# How far apart can gas vent channels be before the bonded strips form voids?

I'm bonding two silicon wafers, each covered with 500 nm of PECVD oxide that was densified before bonding. The bonded pair is then held at 250 °C for 8 h, during which the oxide slowly gives off gas. Straight, parallel vent channels are etched into one of the bonding surfaces and stay pumped throughout the anneal.

I treat this as a model system, with the following assumed parameters at the anneal temperature:

- Each oxide film starts with an assumed 10¹⁸ cm⁻³ of releasable gas molecules, spread evenly through it.
- They are released by a first-order process with an assumed rate constant $k$ = 10⁻⁵ s⁻¹.
- Along the bonded interface the gas diffuses with an assumed lateral diffusivity $D$ = 10⁻⁶ cm²/s.
- A void opens wherever the areal concentration of gas at the interface reaches an assumed critical value $c_\text{crit}$ = 10¹³ cm⁻².

Every released molecule goes straight to the interface, stays intact and can leave through the channels alone. The interface holds no gas at the start.

My draft layout has bonded strips 4 mm wide between channels that are 0.05 mm wide.

1. Are vents needed at all?
2. What is the largest void-free spacing $L$ between channels, if I play safe and let the initial release rate continue indefinitely?
3. Does my draft survive the real anneal, in which the release rate decays?
4. If it doesn't, would one extra channel down the middle of each strip cure it?

---

## Answer

**In short:** you need vents, and the bonded strips should be narrower than 2.828 mm. Your draft forms voids, but an extra channel in each strip cures it.

Throughout, $L$ is the width of the bonded strip, measured from the edge of one channel to the facing edge of the next. The centre-to-centre pitch is $L+w$, where $w$ is the channel width.

### Gas supply, and whether you need vents

Let $n_0$ be the initial concentration of releasable molecules and $d$ the thickness of each film. Two films feed the interface, so the supply per unit of interface area is

$$N_0 = 2 n_0 d .$$

With your data,

$N_0$ = 2 × (10¹⁸ cm⁻³) × (5.00 × 10⁻⁵ cm) = 1.00 × 10¹⁴ cm⁻².

First-order release leaves $N_0e^{-kt}$ in the films at time $t$. The interface therefore receives gas at the rate

$$g(t) = kN_0e^{-kt} = g_0e^{-kt}, \qquad g_0 = kN_0 ,$$

which starts at

$g_0$ = (10⁻⁵ s⁻¹) × (1.00 × 10¹⁴ cm⁻²) = 1.00 × 10⁹ cm⁻² s⁻¹.

Without vents, all the gas released during the anneal time $t_a$ would stay at the interface. Its areal concentration would be

$$N_0\left(1-e^{-kt_a}\right),$$

or 2.50 × 10¹³ cm⁻² for your anneal. This exceeds $c_\text{crit}$, so an unvented interface forms voids. That settles question 1.

### The concentration profile between two channels

Put $x=0$ at the middle of a strip, so that the channel edges lie at $x=\pm L/2$. Nothing varies along the channels, which leaves a one-dimensional problem for the areal concentration $c(x,t)$.

The flux $J$ is the number of molecules crossing unit length of interface per unit time. Fick's law gives

$$J=-D\,\frac{\partial c}{\partial x}.$$

Counting molecules in a narrow slice of the strip then gives

$$\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}+g = D\,\frac{\partial^2 c}{\partial x^2}+g .$$

A perfectly venting channel removes gas as soon as it arrives, so $c(\pm L/2,t)=0$.

For question 2, hold the source at $g_0$ and look for the steady state. The time derivative vanishes:

$$D\,\frac{d^2c}{dx^2}=-g_0 .$$

By symmetry the slope is zero at mid-strip. One integration from there gives

$$\frac{dc}{dx}=-\frac{g_0x}{D}.$$

A second integration, using $c(L/2)=0$, gives the steady profile

$$c_\text{ss}(x)=\frac{g_0}{2D}\left(\frac{L^2}{4}-x^2\right).$$

As a check on the balance, the flux at the right-hand edge is $g_0L/2$, which is the gas generated in the right-hand half of the strip. The left-hand half does the same at its own edge.

The profile peaks at $x=0$:

$$c_\text{max}=\frac{g_0L^2}{8D}.$$

### The largest spacing

Requiring $c_\text{max}<c_\text{crit}$ gives

$$\boxed{L<L_\text{max}=\sqrt{\frac{8Dc_\text{crit}}{g_0}}}$$

The units work out: (cm² s⁻¹)(cm⁻²)/(cm⁻² s⁻¹) = cm², and the square root is a length. With your numbers,

$L_\text{max}^2$ = 8 × (10⁻⁶ cm²/s) × (10¹³ cm⁻²) / (1.00 × 10⁹ cm⁻² s⁻¹) = 0.0800 cm²,

$L_\text{max}$ = 0.2828 cm = **2.828 mm**.

With your channel width, this corresponds to a pitch of 2.878 mm.

Two points justify using a steady-state formula for an interface that starts out empty.

**Narrower strips are safe at all times, even with the decaying source.** Define the shortfall $u=c_\text{ss}-c$. Subtracting the two diffusion equations gives

$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2}+\left[g_0-g(t)\right].$$

The shortfall starts non-negative, is zero at the channels, and has a source term that is never negative. By the maximum principle for the diffusion equation, $u$ stays non-negative. Hence $c\le c_\text{ss}$ at every place and time, and no transient can overshoot the steady peak.

**Wider strips fail if the source really stays at $g_0$.** The bracket is then zero, and $u$ simply diffuses out through the channels and tends to zero. The concentration at mid-strip approaches $c_\text{max}$, which now lies above $c_\text{crit}$, so it crosses the threshold after a finite time.

So $L_\text{max}$ is the dividing line for a constant source. For your decaying source, $L<L_\text{max}$ is a sufficient condition, and a wider strip needs a closer look.

### Does the draft survive the real anneal?

Your strips have $L$ = 4 mm, which is above $L_\text{max}$. The steady peak would be

$g_0L^2/(8D)$ = (1.00 × 10⁹ cm⁻² s⁻¹) × (0.400 cm)² / (8 × 10⁻⁶ cm²/s) = 2.00 × 10¹³ cm⁻².

That is above the threshold, but the true source decays, so this number alone doesn't prove failure. We need the time-dependent solution.

Between the channels, the constant 1 has the cosine series

$$1=\sum_{m=0}^{\infty}\frac{4(-1)^m}{(2m+1)\pi}\cos\frac{(2m+1)\pi x}{L}.$$

Each cosine vanishes at both channel edges. Without a source, it would decay at the rate

$$\lambda_m=\frac{(2m+1)^2\pi^2D}{L^2}.$$

Insert a sum of these cosines into the diffusion equation with the source $g_0e^{-kt}$. Each amplitude $b_m(t)$ then obeys

$$\frac{db_m}{dt}+\lambda_mb_m=\frac{4(-1)^mg_0}{(2m+1)\pi}\,e^{-kt},\qquad b_m(0)=0 .$$

For $\lambda_m\ne k$ the solution is $b_m=(-1)^ma_m$, with

$$a_m(t)=\frac{4g_0}{(2m+1)\pi}\,\frac{e^{-kt}-e^{-\lambda_mt}}{\lambda_m-k}.$$

At mid-strip every cosine equals 1, so

$$c(0,t)=a_0-a_1+a_2-a_3+\cdots$$

The last fraction in $a_m$ equals $\int_0^t e^{-\lambda_m(t-t')}e^{-kt'}\,dt'$, which is positive and shrinks as $\lambda_m$ grows. The $a_m$ are therefore positive and decrease towards zero. In such an alternating series, stopping after a subtracted term gives a lower bound:

$$c(0,t)>a_0-a_1 .$$

Now put in the numbers for the end of the anneal:

- $\lambda_0$ = π² × (10⁻⁶ cm²/s) / (0.400 cm)² = 6.17 × 10⁻⁵ s⁻¹, and $\lambda_1=9\lambda_0$ = 5.55 × 10⁻⁴ s⁻¹. Both differ from $k$.
- $a_0$ = 1.43 × 10¹³ cm⁻².
- $a_1$ = 5.84 × 10¹¹ cm⁻².

The mid-strip concentration would thus exceed

$a_0-a_1$ = 1.37 × 10¹³ cm⁻²,

which is above $c_\text{crit}$ = 10¹³ cm⁻². Since the concentration starts at zero and changes continuously, it crosses the threshold before the anneal ends. **The draft forms voids**, even with the decay of the source taken into account.

### One extra channel per strip

A central channel of the same width leaves two bonded strips, each of width

$L'$ = (4 mm − 0.05 mm)/2 = 1.975 mm.

This is below $L_\text{max}$. The corresponding steady peak is

$g_0L'^2/(8D)$ = (1.00 × 10⁹ cm⁻² s⁻¹) × (0.1975 cm)² / (8 × 10⁻⁶ cm²/s) = 4.88 × 10¹² cm⁻².

That is 49 % of the critical concentration. The decaying source can't push the concentration above this peak, as shown earlier, so **the modified layout stays free of voids** in your model.

The plot below shows the mid-strip concentration $c(0,t)$ during your anneal for strips 4 mm and 1.975 mm wide, calculated from the series with the decaying source, at fixed $k$ = 10⁻⁵ s⁻¹, $D$ = 10⁻⁶ cm²/s and $N_0$ = 1.00 × 10¹⁴ cm⁻². The draft crosses $c_\text{crit}$ before the anneal is half over, while the narrower strips pass through a maximum well below it.

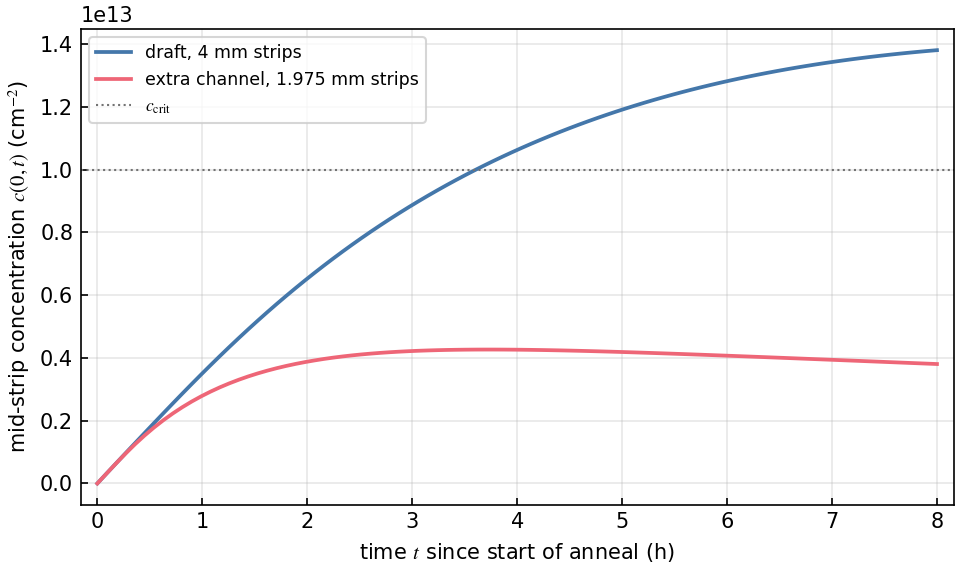

### What changes the allowed spacing

Substituting $g_0=2kn_0d$ into the boxed formula gives

$$L_\text{max}=2\sqrt{\frac{Dc_\text{crit}}{kn_0d}}.$$

If a longer densification before bonding cuts $n_0$ to a quarter and leaves the other parameters unchanged, the allowed spacing doubles. Halving the thickness of both films widens it by a factor of $\sqrt2$.